# Appendix: Dopant solubility in a coherent layer limited by its own stress

A substitutional dopant that changes the lattice spacing of silicon puts a coherent layer under stress, and this stress acts back on the solubility. The result derived here gives the equilibrium concentration $C$ at fixed dopant activity:

$$C=C_m\,W\!\left[\frac{C_0}{C_m}\exp\!\left(\frac{2\beta M e_0}{kT}\right)\right],\qquad C_m=\frac{kT}{2M\beta^2}.$$

Here $C_0$ is the solubility in stress-free silicon at the same activity, $M$ the biaxial modulus, $\beta$ the linear misfit per unit concentration, $e_0$ the imposed elastic strain and $W$ the principal branch of the Lambert function.

## Premises and conventions

1. The layer is a uniform (001) film of cubic silicon, coherent with a substrate so thick that its in-plane dimensions stay fixed. The top surface is free of traction. Strains are small, and tensile strains and stresses are positive.
2. Concentrations are numbers of atoms per volume of undoped, stress-free silicon at the temperature $T$. In this volume the number of lattice sites is fixed, with density $N$, and each site holds one silicon or one dopant atom.
3. A stress-free crystal of concentration $C$ has the linear strain $\beta C$ in every direction, relative to undoped silicon. The coefficient $\beta$ is a nonzero constant, negative for a dopant that contracts the lattice.
4. The imposed strain $e_0$ is the in-plane elastic strain of the layer at $C=0$. It vanishes if the substrate is undoped, stress-free silicon.
5. The elastic constants do not depend on $C$.
6. Apart from the elastic energy, the dopant forms an ideal solution on the lattice sites, and it is dilute: $C\ll N$ and $C_0\ll N$.
7. The electronic contribution to the free energy per dopant atom is one constant, the same in the layer and in the stress-free reference. This premise removes Fermi-level effects.
8. An external source exchanges dopant atoms for silicon atoms of the layer at a fixed exchange potential $\mu$, the chemical potential of the dopant minus that of silicon. Neither potential of the source depends on the stress in the layer. This is the meaning of fixed dopant activity.

## Elastic energy of the layer

The total in-plane strain relative to undoped silicon is fixed at $e_0$. Of this, the amount $\beta C$ is stress-free misfit strain, so the in-plane elastic strain is

$$e=e_0-\beta C .$$

It is the same along both in-plane cube axes. Let $e_z$ be the elastic strain along the surface normal, and $c_{11}$ and $c_{12}$ the stiffnesses. Shear strains vanish by symmetry, and the elastic energy per volume is

$$w=\frac{c_{11}}{2}\left(2e^2+e_z^2\right)+c_{12}\left(e^2+2e\,e_z\right).$$

The normal stress is the derivative of $w$ with respect to $e_z$. It must vanish at the free surface, and for a uniform film it then vanishes throughout:

$$c_{11}e_z+2c_{12}e=0,\qquad e_z=-\frac{2c_{12}}{c_{11}}\,e .$$

The in-plane stress follows from Hooke's law:

$$\sigma=(c_{11}+c_{12})e+c_{12}e_z=Me,\qquad M=c_{11}+c_{12}-\frac{2c_{12}^2}{c_{11}} .$$

Inserting $e_z$ into $w$ gives

$$w=\left(c_{11}+c_{12}\right)e^2+\frac{2c_{12}^2}{c_{11}}e^2-\frac{4c_{12}^2}{c_{11}}e^2=Me^2=M(e_0-\beta C)^2 .$$

There is no factor $1/2$ in the last expression, because two in-plane directions each contribute $\sigma e/2$.

## Free energy and exchange equilibrium

The number of ways to distribute the dopant atoms over the sites gives, with Stirling's formula for large numbers, the mixing free energy per volume

$$f_{\mathrm{mix}}=kT\left[C\ln\frac{C}{N}+(N-C)\ln\!\left(1-\frac{C}{N}\right)\right].$$

Let $g$ be the remaining free energy change when one dopant atom replaces one silicon atom in stress-free silicon. It includes the constant electronic part. With $f_{\mathrm{Si}}$ for undoped, stress-free silicon, the Helmholtz free energy per volume is

$$f(C)=f_{\mathrm{Si}}+gC+f_{\mathrm{mix}}(C)+M(e_0-\beta C)^2 .$$

During an exchange of atoms the in-plane dimensions are fixed and the top surface carries no traction. The surroundings therefore do no mechanical work on the layer, and equilibrium with the source is the minimum of

$$\omega(C)=f(C)-\mu C .$$

The derivative of the mixing term is

$$\frac{df_{\mathrm{mix}}}{dC}=kT\ln\frac{C}{N-C},$$

and that of the elastic term is

$$\frac{dw}{dC}=-2\beta M(e_0-\beta C)=-2\beta\sigma .$$

The condition $d\omega/dC=0$ becomes

$$\mu=g+kT\ln\frac{C}{N-C}-2\beta\sigma .$$

A stress-free crystal in equilibrium with the same source has concentration $C_0$ and no elastic term:

$$\mu=g+kT\ln\frac{C_0}{N-C_0}.$$

Subtracting the two conditions eliminates $\mu$ and $g$:

$$kT\ln\frac{C\,(N-C_0)}{C_0\,(N-C)}=2\beta M(e_0-\beta C).$$

This is the equilibrium condition with the full site count. In the dilute solution the ratio $(N-C_0)/(N-C)$ is replaced by its limit 1, which leaves

$$kT\ln\frac{C}{C_0}=2\beta M(e_0-\beta C)=2\beta\sigma .$$

The stress $\sigma$ on the right contains the unknown $C$. This is how the layer limits its own solubility.

## Solution by the Lambert function

Division by $kT$ and the definition $C_m=kT/(2M\beta^2)$ turn the dilute condition into

$$\ln C+\frac{C}{C_m}=\ln C_0+\frac{2\beta Me_0}{kT}.$$

The left side increases strictly from $-\infty$ to $+\infty$ as $C$ runs from zero to infinity, so there is one positive solution. It is a minimum of $\omega$, because in the dilute solution

$$\frac{d^2\omega}{dC^2}=\frac{kT}{C}+2M\beta^2>0 .$$

With $x=C/C_m$, subtracting $\ln C_m$ from both sides and taking the exponential gives

$$x\,e^{x}=\frac{C_0}{C_m}\exp\!\left(\frac{2\beta Me_0}{kT}\right).$$

The Lambert function is defined by $W(z)\,e^{W(z)}=z$. The right side is positive, and for positive $z$ the principal branch is the real solution. Hence $x=W(z)$, and

$$\boxed{\,C=C_m\,W\!\left[\frac{C_0}{C_m}\exp\!\left(\frac{2\beta Me_0}{kT}\right)\right]\,}$$

which is the stated result.

## Consequences

**Layer without imposed strain.** For $e_0=0$ the dilute condition reads $C=C_0\,e^{-C/C_m}$. The solubility is below $C_0$ for either sign of $\beta$, since $C_m$ contains $\beta^2$. A contracting dopant produces tension and an expanding dopant produces compression, and each stress opposes further uptake of the dopant that caused it. For $C_0\ll C_m$ the expansion $W(z)=z-z^2+\dots$ gives

$$C\simeq C_0\left(1-\frac{C_0}{C_m}\right).$$

**Strain that restores the stress-free solubility.** Since $2\beta M/(kT)=1/(\beta C_m)$, the choice $e_0=\beta C_0$ makes the argument of $W$ equal to $(C_0/C_m)\,e^{C_0/C_m}$. Then $C=C_0$, and the layer is free of stress at this concentration. Because $W$ increases with its argument, $C$ exceeds $C_0$ if and only if $e_0/\beta>C_0$. For a contracting dopant this requires an imposed compression of magnitude greater than $|\beta|C_0$.

**Response to strain and activity.** Differentiating the logarithmic form of the condition gives

$$\frac{\partial C}{\partial e_0}=\frac{C}{\beta\,(C_m+C)},\qquad \frac{\partial\ln C}{\partial\ln C_0}=\frac{1}{1+C/C_m}.$$

The first derivative is taken at fixed $C_0$ and the second at fixed $e_0$. In the ideal dilute solution $C_0$ is proportional to the dopant activity at fixed silicon activity. The second relation therefore shows that the concentration in the layer grows less than in proportion to the activity.

**Modulus at fixed activity.** The in-plane stress is $\sigma=M(e_0-\beta C)$. If the dopant concentration follows the strain in equilibrium, then

$$\frac{\partial\sigma}{\partial e_0}=M\left(1-\beta\frac{\partial C}{\partial e_0}\right)=\frac{M}{1+C/C_m}.$$

The exchange of atoms with the source thus lowers the effective biaxial modulus. At $C=C_m$ it is half the modulus at fixed composition.

## Numerical illustration: boron in silicon on undoped silicon

Consider a boron-doped (001) layer, coherent with a thick undoped silicon substrate at 1000 °C, or 1273.15 K. The substrate is stress-free, so $e_0=0$. The compiled stiffnesses of silicon are $c_{11}=$ 165.64 GPa and $c_{12}=$ 63.94 GPa (Oses 2018, temperature not stated). The model assumes that they hold at the process temperature, which gives $M=$ 180 GPa.

Three further parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Linear misfit coefficient $\beta$ | -5 × 10⁻²⁴ cm³ |
| Stress-free solubility $C_0$ | 2 × 10²⁰ cm⁻³ |
| Density of lattice sites $N$ | 5 × 10²² cm⁻³ |

The characteristic concentration is

$C_m=kT/(2M\beta^2)=$ 1.95 × 10²¹ cm⁻³,

so the argument of the Lambert function is $C_0/C_m=$ 0.103. Its value is $W=$ 0.0934, and the solubility in the coherent layer is

$C=C_mW(C_0/C_m)=$ 1.82 × 10²⁰ cm⁻³.

This is 8.92 percent below the stress-free solubility. The layer carries the tensile stress $\sigma=-M\beta C=$ 164 MPa.

The dilute premise can be checked within the same model. Here $C_0/N$ is 0.400 percent, and solving the condition with the full site count raises $C$ by 0.033 percent. An imposed in-plane strain $e_0=\beta C_0=$ −0.100 percent, a compression, would restore the solubility to $C_0$. These concentrations and stresses are results of the model with its assumed parameters.

The equilibrium concentration falls as the imposed strain goes from compression to tension, and it passes through $C_0$ at $e_0=\beta C_0$. It always lies below the curve $C_0\exp(2\beta Me_0/kT)$, which leaves out the stress caused by the dopant itself, and the gap widens towards compression. Both curves are plotted against $e_0$ at 1000 °C for $C_0=$ 2 × 10²⁰ cm⁻³, with $M$ and $\beta$ as above.

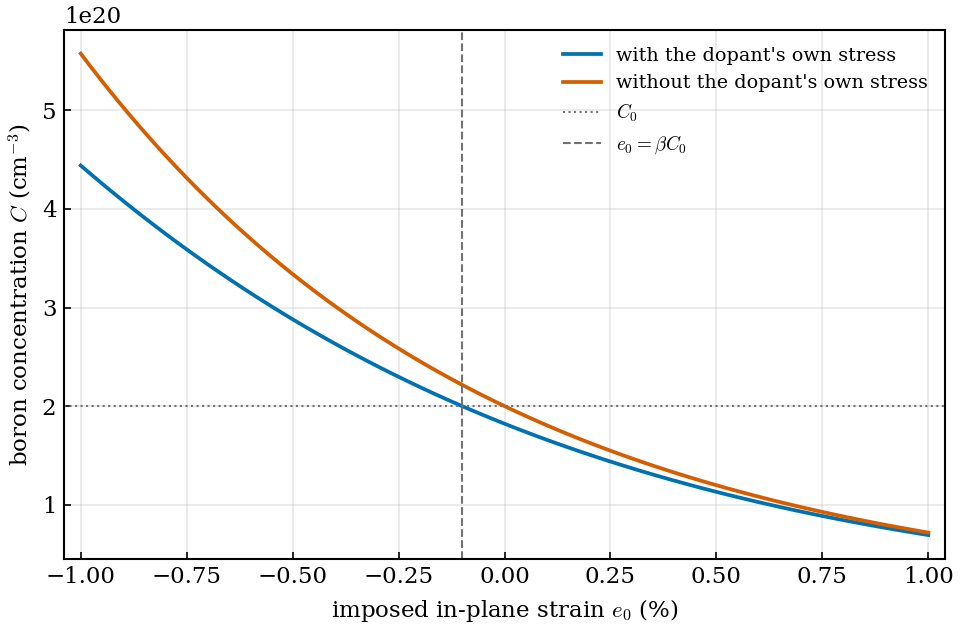

